# Minimum midband loss of an acoustic L-section

## Question

An L-section consists of a series arm (index $s$) followed by a shunt arm (index $p$) across the load. Each arm is a model of a surface-acoustic-wave resonator on a layered substrate: a lossless static capacitance $C_0$ in parallel with a single motional branch, in which $L_m$, $C_m$ and $R_m$ are in series. With time dependence $e^{j\omega t}$ and $\omega=2\pi f$, the admittance of an arm is

$$Y_{\rm arm}=j\omega C_0+\frac{1}{R_m+j\omega L_m+1/(j\omega C_m)}. \tag{1}$$

The resonance frequency $f_r$ and the antiresonance frequency $f_a$ are the pole and the zero of (1) at positive frequency for $R_m=0$. The capacitance ratio $r$ and the motional quality factor $Q$ are defined by

$$r=\frac{C_m}{C_0},\qquad Q=\frac{\omega_rL_m}{R_m}=\frac{1}{\omega_rC_mR_m},\qquad \omega_r=\frac{1}{\sqrt{L_mC_m}}. \tag{2}$$

The effective coupling coefficient of an arm is defined from its two frequencies by

$$k_t^2=\frac{\pi u}{2}\cot\frac{\pi u}{2},\qquad u=\frac{f_r}{f_a}. \tag{3}$$

Both arms have the same $Q$ and the same $k_t^2$. The resonance of the series arm coincides with the antiresonance of the shunt arm, and this common frequency $f_0$ is called midband. Source and load have the same real resistance $R_0$. The insertion loss in decibels is $\mathrm{IL}=-20\log_{10}|S_{21}|$.

The following parameters are assumed, and all numerical results belong to this model.

| Quantity | Assumed value |
|---|---|
| Motional quality factor $Q$ | 3000 |
| Coupling coefficient $k_t^2$ | 0.08 |
| Midband frequency $f_0$ | 2 GHz |
| Static capacitance $C_{0s}$ of the series arm | 0.8 pF |
| Static capacitance $C_{0p}$ of the shunt arm | 3.2 pF |

For small loss and small $r$, find the termination that minimises the midband loss and an expression for that minimum. Evaluate both.

## A wrong attempt

**This attempt is wrong, and so is the loss at which it arrives.** Its lines are labelled W1 to W5.

**W1.** The coupling coefficient is the capacitance ratio, so $C_m=k_t^2C_0$ in both arms.

**W2.** At midband the series arm is at resonance and reduces to its motional resistance,

$$R_s=\frac{1}{\omega_0C_{ms}Q}.$$

**W3.** The shunt arm is at antiresonance and reduces to a conductance,

$$G_p=(\omega_0C_{0p})^2R_{mp}\approx\frac{\omega_0C_{0p}^2}{C_{mp}Q}.$$

**W4.** For small loss the two contributions add:

$$\mathrm{IL}\approx\frac{10}{\ln 10}\left(\frac{R_s}{R_0}+G_pR_0\right).$$

The sum is least at $R_0=\sqrt{R_s/G_p}$, where the loss is $(20/\ln10)\sqrt{R_sG_p}$.

**W5.** Inserting W1 gives $R_s=1/(\omega_0C_{0s}k_t^2Q)$ and $G_p=\omega_0C_{0p}/(k_t^2Q)$. Hence

$$R_0=\frac{1}{\omega_0\sqrt{C_{0s}C_{0p}}},\qquad \mathrm{IL}_{\rm wrong}=\frac{20}{\ln10}\,\frac{\sqrt{C_{0p}/C_{0s}}}{k_t^2Q}.$$

The attempt reports a termination of 49.7 Ω and a minimum loss of 0.0724 dB **(wrong)**.

## The symptom

A check of dimensions does not expose the error, since $r$ and $k_t^2$ are both pure numbers. The termination does not expose it either, since the value used for $C_m/C_0$ cancels from the quotient $R_s/G_p$ in W4.

The test that exposes it is a round trip: a circuit built to represent a resonator of given coupling must return that coupling when its own frequencies are put into (3). For $R_m=0$, equation (1) becomes

$$Y_{\rm arm}=j\omega C_0\left(1+\frac{r}{1-\omega^2/\omega_r^2}\right).$$

The bracket vanishes at $\omega^2=\omega_r^2(1+r)$, so

$$\frac{f_a}{f_r}=\sqrt{1+r},\qquad u=\frac{1}{\sqrt{1+r}}. \tag{4}$$

The circuit of the attempt has a capacitance ratio of 0.08, so its $u$ is 0.9623. Equation (3) then returns a coupling of 0.0897, whereas the question specifies 0.08. **The circuit does not reproduce the datum from which it was built.**

The same mismatch appears in the frequencies. Solving (3) for the specified coupling gives a value of 0.9665 for $u$, which puts the antiresonance of the series arm 69.4 MHz above $f_0$. The circuit of the attempt puts it 78.5 MHz above $f_0$. The attempt has therefore calculated the loss of more strongly coupled resonators than those in the question.

## The faulty line

The fault is **W1**, which replaces $r$ by $k_t^2$ without conversion. Lines W2 to W4 are recovered below for small loss and small $r$, and W5 inherits the fault from W1.

The relation between the two quantities follows from inserting (4) into (3):

$$k_t^2=\frac{\pi}{2\sqrt{1+r}}\cot\frac{\pi}{2\sqrt{1+r}}. \tag{5}$$

With $\theta=\pi u/2$ the right side is $\theta\cot\theta$. Its derivative with respect to $\theta$ is $(\sin\theta\cos\theta-\theta)/\sin^2\theta$, which is negative for $0<\theta<\pi/2$ because $\sin2\theta<2\theta$. The function thus falls steadily from 1 to 0 on this interval, and each coupling between 0 and 1 corresponds to one positive $r$.

For small $r$, put $\delta=1-u=r/2-3r^2/8+O(r^3)$. Since $\cot(\pi u/2)=\tan(\pi\delta/2)$,

$$k_t^2=\frac{\pi^2}{4}\,\delta(1-\delta)+O(\delta^3)=\frac{\pi^2}{8}\,r\left[1-\frac{5}{4}r+O(r^2)\right]. \tag{6}$$

Inverting the series gives the conversion that W1 omitted:

$$r=r_1\left[1+\frac54r_1+O(r_1^2)\right],\qquad r_1=\frac{8k_t^2}{\pi^2}. \tag{7}$$

The factor $8/\pi^2$ stands in the leading term, so weak coupling does not justify W1. For the assumed coupling, $r_1$ is 0.0648, the two terms of (7) give 0.0701, and the numerical root of (5) is 0.0706. The root is the value of $r$ used below.

## The mended derivation

### Step 1: the series arm

Define the small parameter $\varepsilon=1/(rQ)$. At $\omega_0$ the motional reactance of the series arm vanishes. By (2), with $C_{ms}=rC_{0s}$, its motional resistance is

$$R_s=\frac{1}{\omega_0rC_{0s}Q}=\frac{\varepsilon}{\omega_0C_{0s}}.$$

This resistance is in parallel with $C_{0s}$, so the impedance of the arm is

$$Z_s=\frac{R_s}{1+j\omega_0C_{0s}R_s}=\frac{R_s}{1+j\varepsilon}. \tag{8}$$

### Step 2: the shunt arm

The antiresonance of the shunt arm lies at $\omega_0$, so by (4) its resonance lies at $\omega_0/\sqrt{1+r}$. Therefore $\omega_0^2L_{mp}C_{mp}=1+r$, and its motional reactance at midband is

$$\omega_0L_{mp}-\frac{1}{\omega_0C_{mp}}=\frac{r}{\omega_0C_{mp}}=\frac{1}{\omega_0C_{0p}}.$$

Definition (2) refers $Q$ to the arm's own resonance. The motional resistance is thus

$$R_{mp}=\frac{\sqrt{1+r}}{\omega_0rC_{0p}Q}=\frac{\varepsilon'}{\omega_0C_{0p}},\qquad \varepsilon'=\varepsilon\sqrt{1+r}.$$

Inserting both into (1) gives

$$Y_p=\omega_0C_{0p}\left(j+\frac{1}{\varepsilon'+j}\right)=\frac{G_p}{1-j\varepsilon'},\qquad G_p=\omega_0C_{0p}\,\varepsilon'. \tag{9}$$

This $G_p$ equals $(\omega_0C_{0p})^2R_{mp}$, as W3 states. In the model, $\varepsilon$ is 0.00472, $R_s$ is 0.470 Ω and $1/G_p$ is 5090 Ω.

### Step 3: transmission

Let $V_g$ be the open-circuit source voltage and $V_2$ the load voltage. The current $(Y_p+1/R_0)V_2$ flows through the source resistance and the series arm, so

$$V_g=V_2+(R_0+Z_s)\left(Y_p+\frac{1}{R_0}\right)V_2.$$

For equal terminations $S_{21}=2V_2/V_g$, and therefore

$$\frac{1}{S_{21}}=1+\frac{Z_s}{2R_0}+\frac{Y_pR_0}{2}+\frac{Z_sY_p}{2}. \tag{10}$$

Small loss here means that $\varepsilon$, $\varepsilon'$, $R_s/R_0$ and $G_pR_0$ are all much less than 1. The imaginary parts of $Z_s/R_0$ and $Y_pR_0$ are of second order in these quantities, and so is the product $Z_sY_p$. Keeping first order and expanding the logarithm gives

$$\mathrm{IL}\approx\frac{10}{\ln10}\left(\frac{R_s}{R_0}+G_pR_0\right). \tag{11}$$

### Step 4: the optimum termination

The two terms in the bracket of (11) have the product $R_sG_p$, which does not depend on $R_0$. By the inequality of the arithmetic and geometric means, their sum is least when they are equal. Each then has the value

$$x=\sqrt{R_sG_p}=\sqrt{\frac{C_{0p}}{C_{0s}}}\;\frac{(1+r)^{1/4}}{rQ}.$$

The optimum termination and the minimum loss are

$$R_{\rm opt}=\sqrt{\frac{R_s}{G_p}}=\frac{(1+r)^{-1/4}}{\omega_0\sqrt{C_{0s}C_{0p}}},\qquad \mathrm{IL}_{\min}\approx\frac{20}{\ln10}\,x. \tag{12}$$

For $r\ll1$ the factor $(1+r)^{1/4}$ tends to 1, which leaves the required result:

$$\boxed{R_{\rm opt}\approx\frac{1}{\omega_0\sqrt{C_{0s}C_{0p}}},\qquad \mathrm{IL}_{\min}\approx\frac{20}{\ln10}\,\frac{\sqrt{C_{0p}/C_{0s}}}{rQ}\ \text{dB}} \tag{13}$$

The prefactor $20/\ln10$ is 8.69. Equation (13) holds for one L-section of arms described by (1), with equal $r$ and $Q$, aligned at $f_0$, under the conditions $r\ll1$, $rQ\gg1$ and $x\ll1$. In the model, $rQ$ is 212 and $x$ is 0.00961.

### Step 5: two checks

The first check omits the small-loss expansion. Evaluating both arms from (1) and minimising the loss of (10) numerically over $R_0$ gives 0.08347 dB at 48.9 Ω. Equation (12) gives 0.08348 dB at 48.9 Ω. The relative difference between the two losses is 3.8 × 10⁻⁵.

The second check allows a source resistance $R_1$ and a load resistance $R_2$ that differ, with the arms represented by $R_s$ and $G_p$. Now $S_{21}=2\sqrt{R_1/R_2}\,V_2/V_g$. With $n=\sqrt{R_2/R_1}$ and $\bar R=\sqrt{R_1R_2}$, the argument of Step 3 gives

$$\frac{1}{S_{21}}=\frac12\left[(1+x^2)\,n+\frac1n\right]+\frac12\left[\frac{R_s}{\bar R}+G_p\bar R\right].$$

The two brackets can be minimised independently, and the least value of the whole expression is $\sqrt{1+x^2}+x$. Its natural logarithm is $\operatorname{arsinh}x=x-x^3/6+O(x^5)$. Unequal resistive terminations therefore give the same minimum loss as (12) to first order in $x$.

## Size of the error

The table compares each route with the numerical minimum of (10), for the assumed arms with a $Q$ of 3000.

| Route | Capacitance ratio used | Minimum loss (dB) | Deviation (%) |
|---|---|---|---|
| **Wrong:** $k_t^2$ in place of $r$ in (13) | 0.08 | 0.0724 | -13.3 |
| Equation (13) with the leading term $r_1$ | 0.0648 | 0.0893 | 7.0 |
| Equation (13) with the root of (5) | 0.0706 | 0.0821 | -1.7 |
| Equation (12) with the root of (5) | 0.0706 | 0.0835 | 0.004 |
| Numerical minimum of (10) | 0.0706 | 0.0835 | reference |

The wrong attempt understates the loss by 0.011 dB per L-section. Dividing W5 by (12) separates the slip from the approximation of small $r$:

$$\frac{\mathrm{IL}_{\rm wrong}}{\mathrm{IL}_{\min}}=\frac{r}{k_t^2}\,(1+r)^{-1/4}. \tag{14}$$

The first factor, 0.882, is the slip, and by itself it lowers the loss by 11.8 %. The second factor, 0.983, is shared with the correct small-$r$ formula (13) and accounts for the smaller part of the shortfall. Since the loss in (12) varies as $1/Q$, arms of the specified coupling would need a $Q$ of 3460 to reach the loss that the attempt reports.

Could another termination bring the loss down to the value that the attempt reports? The plot shows the midband loss against $R_0$ for the assumed arms, with $Q$ held at 3000 and $k_t^2$ at 0.08: the full result (10) and the small-loss form (11) are indistinguishable, and neither falls below the minimum of 0.0835 dB at 48.9 Ω. The curve of the wrong attempt has its minimum at nearly the same termination, 49.7 Ω, but lies too low throughout and dips to 0.0724 dB.

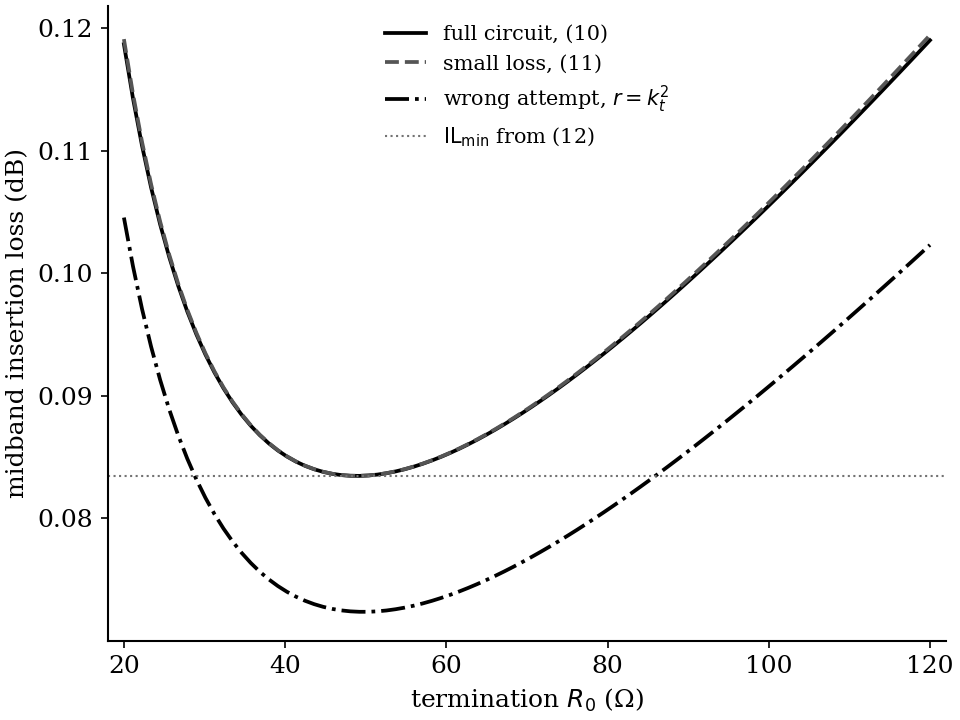

The second row overstates the loss because $r_1$ is smaller than $r$. By (7), stopping at $r_1$ drops a relative correction of $5r/4$ to first order, five times the correction $r/4$ dropped between (12) and (13). For this reason the root of (5) is used in the evaluation.

The factor $r/k_t^2$ is fixed by the coupling through (5) and is independent of $Q$, $f_0$ and the static capacitances. For the model and three further assumed couplings it takes these values:

| $k_t^2$ | $r$ from (5) | $r/k_t^2$ | Understatement of the loss by the slip (%) |
|---|---|---|---|
| limit of weak coupling | $8k_t^2/\pi^2$ | 0.811 | 18.9 |
| 0.01 | 0.00819 | 0.819 | 18.1 |
| 0.04 | 0.0338 | 0.845 | 15.5 |
| 0.08 | 0.0706 | 0.882 | 11.8 |
| 0.12 | 0.111 | 0.923 | 7.7 |

Equation (5) has a solution with $r=k_t^2$ at a coupling of 0.187. At that value the round trip succeeds in spite of the slip, so agreement at one coupling does not establish W1.

## Answer

The coupling 0.08 converts to a capacitance ratio $r$ of 0.0706. The small-$r$ result (13) then gives a minimum midband loss of **0.0821 dB per L-section** at a termination of **49.7 Ω**. With the factor $(1+r)^{1/4}$ retained, (12) gives 0.0835 dB at 48.9 Ω. The value 0.0724 dB, obtained by putting $k_t^2$ in place of $r$, is wrong and lies 13.3 % below the loss from (12).